## Exact current of the Scharfetter–Gummel chain

**Statement.** Let $\psi$ be the electrostatic potential in units of $kT/q$, with $q>0$, and let $J$ be the conventional electron current density along $+x$. Assume steady state, one dimension, constant $D$, the Einstein relation and no recombination. For nodes $x_0<\dots<x_N$ with $h_i=x_{i+1}-x_i$ and $\Delta_i=\psi_{i+1}-\psi_i$, the chain

$$J=\frac{qD}{h_i}\left[B(\Delta_i)n_{i+1}-B(-\Delta_i)n_i\right],\qquad B(y)=\frac{y}{e^y-1},\quad B(0)=1,$$

carries the current

$$J_h=qD\,\frac{n_Ne^{-\psi_N}-n_0e^{-\psi_0}}{\int_{x_0}^{x_N}e^{-\psi_h}\,dx}.$$

Here $\psi_h$ is the piecewise-linear interpolant of the nodal potentials. $J_h$ is the exact drift-diffusion current for $\psi_h$.

**Model diode.** A GaAs planar-doped barrier has a fully ionised acceptor sheet of thickness $w=$ 10 nm and density $N_A=$ 10¹⁸ cm$^{-3}$ between two undoped arms of length $d=$ 50 nm. Mobile charge is omitted from Poisson's equation. The temperature is 300 K, the right contact is at $V=+$0.1 V relative to the left, and $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019). Both contacts have an assumed electron density $n_c=$ 10¹⁶ cm$^{-3}$; the assumed diffusivity is 100 cm$^2$/s.

With $z=x/w$, $r=d/w$, $\ell=2r+1$, $v=qV/kT$, $K=q^2N_Aw^2/(\varepsilon_r\varepsilon_0kT)$ and $(y)_+=\max(y,0)$,

$$\psi=\frac{vz}{\ell}-\frac{Kz}{2}+\frac K2\left[(z-r)_+^2-(z-r-1)_+^2\right].$$

### Wrong attempt

**This argument is wrong.** Place nodes at the contacts and the two sheet edges, with exact nodal potentials.

1. The true current obeys $J\int e^{-\psi}dx=qD\left[ne^{-\psi}\right]_{x_0}^{x_N}$.
2. Since $\psi_h=\psi$ at every node, $\int e^{-\psi_h}dx=\int e^{-\psi}dx$.
3. Hence the three-cell chain gives the diode's true current, $|J|=$ 0.7581 A/cm$^2$.

**Symptom.** Line 2 would apply equally after adding a node at the sheet centre, so the current should not change. It falls to 0.6099 A/cm$^2$.

**Faulty line.** Line 2: equality at the nodes does not imply equality between them.

### Mended derivation

The drift-diffusion law is

$$\frac{J}{qD}=\frac{dn}{dx}-n\frac{d\psi}{dx}=e^\psi\frac{d}{dx}\left(ne^{-\psi}\right).$$

For linear $\psi_h$ in one cell, integration gives

$$J\int_{x_i}^{x_{i+1}}e^{-\psi_h}dx=qD\left(n_{i+1}e^{-\psi_{i+1}}-n_ie^{-\psi_i}\right).$$

The integral equals $h_ie^{-\psi_i}(1-e^{-\Delta_i})/\Delta_i$, or $h_ie^{-\psi_i}$ when $\Delta_i=0$. Division by it yields the chain's flux. Continuity makes $J$ common to all cells; summation telescopes the right side and proves the statement.

For the true potential, the same integration keeps $\psi$ in the denominator. With equal end values,

$$\frac{J_h}{J}=\frac{\int_0^\ell e^{-\psi}dz}{\int_0^\ell e^{-\psi_h}dz}.$$

In the three-cell mesh the potentials agree in the arms, while in the sheet

$$\psi_h-\psi=\frac K2(z-r)(r+1-z)\ge0.$$

The chord therefore lowers the barrier, by at most $K/8=$ 0.680 in units of $kT$, and $|J_h|>|J|$.

Inside the sheet the three-cell chord cuts off the rounded top of the barrier, and a central node restores most of it; in the arms all three curves coincide. The curves show $-\psi$ and its two interpolants near the sheet, at $V=$ 0.1 V and 300 K, with $N_A=$ 10¹⁸ cm$^{-3}$, $w=$ 10 nm and $d=$ 50 nm.

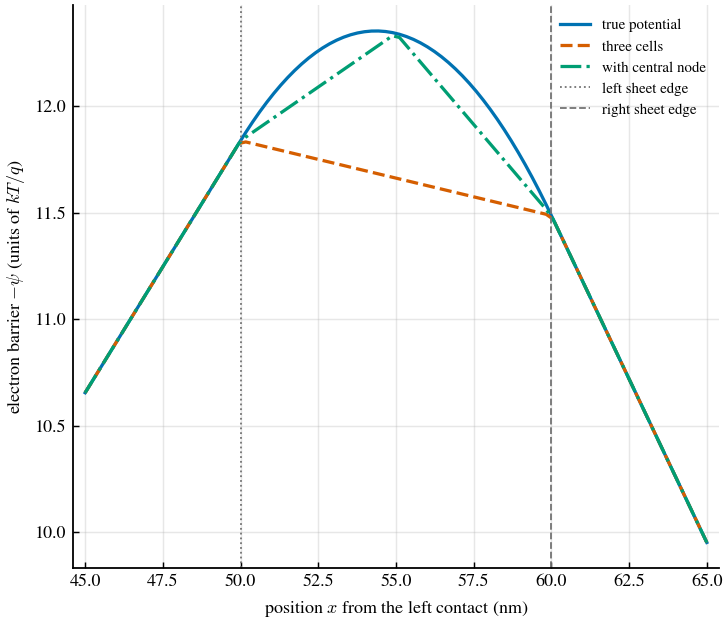

**Size of the error.** The model's true current is $|J|=$ 0.5656 A/cm$^2$. The three-cell result exceeds it by 34.0 %; with the central node the excess is 7.82 %.